# Resist ashing from a cold start: the thermal time inferred from a depth deficit

Dear colleague,

Three ashed depths fix the steady ashing rate, its activation energy and the thermal time of a wafer on a heated stage, and a fourth checks the result. I derive the inversion below and carry the errors of the readings through it.

## The readings

The values are made for the exercise and rounded as data are. In each run O atoms ash a resist film for a time $t_e$ = 60 s. The wafer has a steady temperature $T$ under the plasma and is colder than this by $\Delta T$ at ignition, $t=0$. The thickness of resist removed is $D$.

| Run | $T$ (K) | $\Delta T$ (K) | $D$ (nm) |
|---|---|---|---|
| 1 | 500 | 0 | 1200 |
| 2 | 460 | 0 | 438 |
| 3 | 500 | 10 | 1173 |
| 4 | 500 | 40 | 1108 |

I write $T_1$ for the steady temperature of runs 1, 3 and 4, and $T_2$ for that of run 2. Each depth has a standard error $\sigma_D$ = 1 nm. The readings of $T_1$, $T_2$ and the two nonzero offsets $\Delta T$ each have a standard error of 0.3 K, that of $T_1$ being common to its three runs. In addition, the true steady temperature of run 3 or 4 differs from that of run 1 by a drift $\eta$ with zero mean and standard deviation 0.05 K. All these errors are independent. I take $t_e$ and the two zero offsets as free of error.

## The model

Wafer and resist share one temperature $\theta(t)$. The heat capacity is that of the wafer, which has constant density $\rho$, specific heat $c$ and thickness $b$. It absorbs a constant heat flux $q$ and exchanges heat with the stage, held at $T_s$, through a constant coefficient $h$. The heat balance

$$\rho c b\,\frac{\mathrm d\theta}{\mathrm dt}=q-h(\theta-T_s)$$

has the solution

$$\theta(t)=T-\Delta T\,e^{-t/\tau},\qquad T=T_s+\frac qh,\qquad \tau=\frac{\rho c b}{h}.$$

The O-atom flux is constant and the same in all runs, and the film is not cleared. The ashing rate follows the instantaneous temperature by an Arrhenius law with constant prefactor and activation energy $E>0$:

$$R(\theta)=R_\infty\exp\left[-\frac{E}{k_B}\left(\frac1\theta-\frac1T\right)\right].$$

Here $k_B$ is Boltzmann's constant and $R_\infty$ is the rate at $T$. The unknowns are $R_\infty$, $E$ and $\tau$.

## The depth deficit

A wafer that starts cold is etched less deeply than one that starts at $T$, by

$$\delta=\int_0^{t_e}\left[R_\infty-R(\theta)\right]\mathrm dt .$$

Put $\varepsilon=E/(k_BT)$, $u_0=\Delta T/T$ and $u=u_0e^{-t/\tau}$. Then $\theta=T(1-u)$, the Arrhenius exponent is $-\varepsilon u/(1-u)$, and $\mathrm dt=-\tau\,\mathrm du/u$. For $t_e\to\infty$,

$$\delta=R_\infty\tau\,G,\qquad G(\varepsilon,u_0)=\int_0^{u_0}\frac{1-e^{-\varepsilon u/(1-u)}}{u}\,\mathrm du. \tag{1}$$

A cold start thus acts on a long etch as a delay $\tau G$.

Stopping at $t_e$ removes the range $0<u<u_e$ from the integral, where $u_e=u_0e^{-t_e/\tau}$. Since $1-e^{-y}\le y$, the integrand is at most $\varepsilon/(1-u)$, and (1) overstates the deficit by at most

$$B=-R_\infty\tau\,\varepsilon\ln(1-u_e).$$

I treat the etch as long when $B\ll\sigma_D$, and check this once $\tau$ is known.

The numerator in (1) expands as $\varepsilon u+(\varepsilon-\varepsilon^2/2)u^2+O(u^3)$. Dividing by $u$ and integrating gives

$$G=x\left[1-\frac x4+\frac{u_0}{2}+O(u_0^2)\right],\qquad x=\varepsilon u_0=\frac{E\,\Delta T}{k_BT^2}.$$

To first order in $\Delta T$, that is for $x\ll1$ and $u_0\ll1$, a long etch is therefore shallower by

$$\boxed{\;\delta\simeq\frac{R_\infty E\,\Delta T\,\tau}{k_BT^2}\;} \tag{2}$$

## The inversion

Equation (2) contains the product $E\tau$, so I take $E$ from the two runs without warm-up. With $L=\ln(D_1/D_2)$ and $T=T_1$,

$$R_\infty=\frac{D_1}{t_e},\qquad \varepsilon=\frac{L\,T_2}{T_1-T_2},\qquad E=k_BT_1\varepsilon. \tag{3}$$

Your readings give $R_\infty$ = 20 nm/s, $\varepsilon$ = 11.6 and $E$ = 0.499 eV.

For a cold run, $j=3$ or 4, the deficit is $\delta_j=D_1-D_j$, and (1) gives

$$\tau=\frac{t_e\,(D_1-D_j)}{D_1\,G(\varepsilon,u_0)}. \tag{4}$$

The first-order estimate $\tau^{(1)}$, from (2), has $x$ in place of $G$. With $G$ integrated numerically, the results are:

| Run | $\delta_j$ (nm) | $x$ | $G$ | $\tau^{(1)}$ (s) | $\tau$ (s) |
|---|---|---|---|---|---|
| 3 | 27 | 0.232 | 0.221 | 5.82 | 6.11 |
| 4 | 92 | 0.927 | 0.771 | 4.96 | 5.97 |

Because $\tau^{(1)}/\tau=G/x$, the first-order estimate is low by 4.6 % in run 3 and by 17 % in run 4.

The bound $B$ is 0.0015 nm for run 3 and 0.0047 nm for run 4. Both are below a hundredth of $\sigma_D$, so both etches are long. Runs 1, 2 and 4 together predict a depth of 1173.6 nm for run 3, which lies within $\sigma_D$ of your reading.

The plot below shows the deficit of a long etch against the offset $\Delta T$ at $T_1$ = 500 K, with $R_\infty$ and $E$ from runs 1 and 2 and $\tau$ = 5.97 s from run 4. The full result (1) passes through run 4 by construction, so run 3 is the check. The curve bends below the straight line (2), which at the offset of run 4 gives 111 nm instead of 92 nm; this is why the first-order estimate of $\tau$ comes out low.

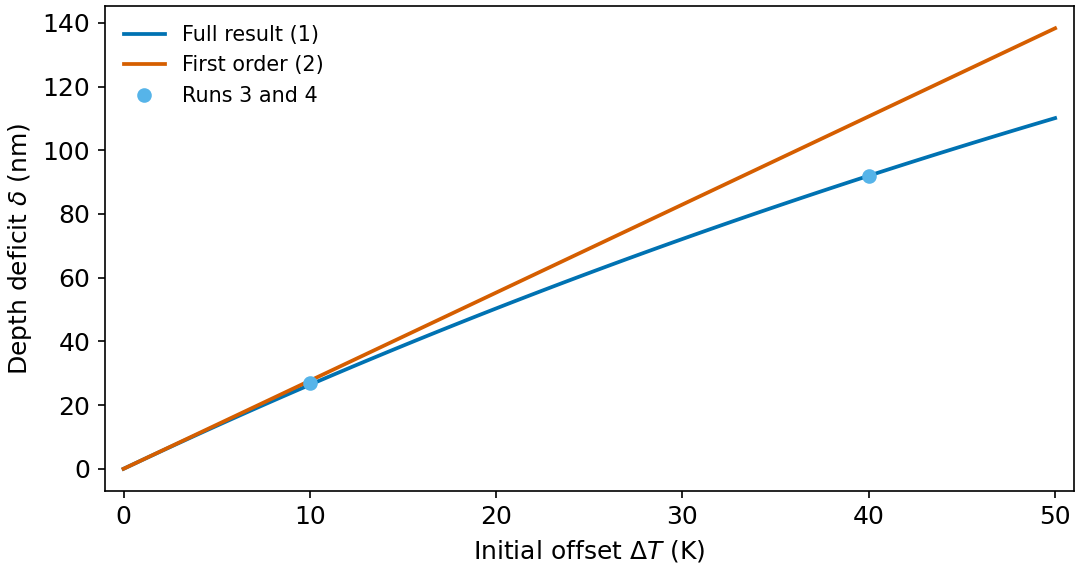

## How the errors carry through

I work to first order in the errors and write $\mathrm dX$ for the error of a quantity $X$. From (3),

$$\frac{\mathrm dE}{E}=\frac1L\left(\frac{\mathrm dD_1}{D_1}-\frac{\mathrm dD_2}{D_2}\right)+\frac{1}{T_1-T_2}\left(\frac{T_1}{T_2}\,\mathrm dT_2-\frac{T_2}{T_1}\,\mathrm dT_1\right).$$

Independent terms add in quadrature, which gives $E$ a relative standard error of 1.1 %.

For $\tau$ I need the logarithmic derivatives of $G$. Differentiating (1) under the integral sign and at its upper limit gives

$$s_\varepsilon=\frac{\partial\ln G}{\partial\ln\varepsilon}=\frac{\varepsilon}{G}\int_0^{u_0}\frac{e^{-\varepsilon u/(1-u)}}{1-u}\,\mathrm du,\qquad s_u=\frac{\partial\ln G}{\partial\ln u_0}=\frac{1-e^{-\varepsilon u_0/(1-u_0)}}{G}.$$

Both tend to 1 as $\Delta T\to0$. They are $s_\varepsilon$ = 0.944 and $s_u$ = 0.953 in run 3, and $s_\varepsilon$ = 0.795 and $s_u$ = 0.824 in run 4.

Now take the logarithmic differential of (4), with $\varepsilon$ from (3) and $u_0=\Delta T/T_1$. The readings $D_1$ and $T_1$ each enter in several places, so their terms must be collected before squaring:

$$\begin{aligned}\frac{\mathrm d\tau}{\tau}={}&\left(\frac{D_j}{D_1\delta_j}-\frac{s_\varepsilon}{LD_1}\right)\mathrm dD_1+\frac{s_\varepsilon}{LD_2}\,\mathrm dD_2-\frac{\mathrm dD_j}{\delta_j}-s_u\frac{\mathrm d(\Delta T)}{\Delta T}\\&+\left(\frac{s_\varepsilon}{T_1-T_2}+\frac{s_u}{T_1}\right)\mathrm dT_1-\frac{s_\varepsilon T_1}{T_2(T_1-T_2)}\,\mathrm dT_2 .\end{aligned}$$

The drift adds one more term. At fixed $\Delta T$ it raises the whole curve $\theta(t)$ by $\eta$, and so raises $D_j$ by $K\eta$, where

$$K=\int_0^{t_e}R(\theta)\,\frac{E}{k_B\theta^2}\,\mathrm dt .$$

It therefore contributes $-K\eta/\delta_j$ to $\mathrm d\tau/\tau$. For small $\Delta T$, $K$ tends to $R_\infty t_eE/(k_BT^2)$, and with (2) the contribution becomes

$$-\frac{t_e}{\tau}\,\frac{\eta}{\Delta T}.$$

Prolonging an etch that is already long thus adds at most $B$ to the deficit, while the drift error grows in proportion to $t_e$.

The relative standard errors of $\tau$, with the full $K$, are:

| Source | Run 3 (%) | Run 4 (%) |
|---|---|---|
| Three depths | 5.13 | 1.45 |
| Offset $\Delta T$ | 2.86 | 0.618 |
| $T_1$ and $T_2$ | 1.08 | 0.915 |
| Drift $\eta$ | 5.05 | 1.41 |
| Sum in quadrature | 7.82 | 2.30 |

In run 3 the bias of the first-order formula is smaller than the standard error. Run 4 has the smaller standard error, but there the bias exceeds five times that error, so this run needs the full $G$.

## The inferred parameters

From runs 1, 2 and 4 I obtain $E$ = 0.499 ± 0.005 eV and $\tau$ = 5.97 ± 0.14 s. By (2), a long etch at $T_1$ then loses 2.8 nm of depth per kelvin of a small initial offset.

The depths depend on $\rho$, $c$, $b$ and $h$ through $\tau$, so finding $h$ requires the heat capacity as a further input. For a model wafer I assume $\rho$ = 2300 kg/m³, $c$ = 800 J/(kg K) and $b$ = 0.75 mm, all free of error. Then $h=\rho cb/\tau$ has the same relative error as $\tau$, and the model's heat-transfer coefficient is 231 ± 5 W/(m² K).

With best regards,

Your colleague in theory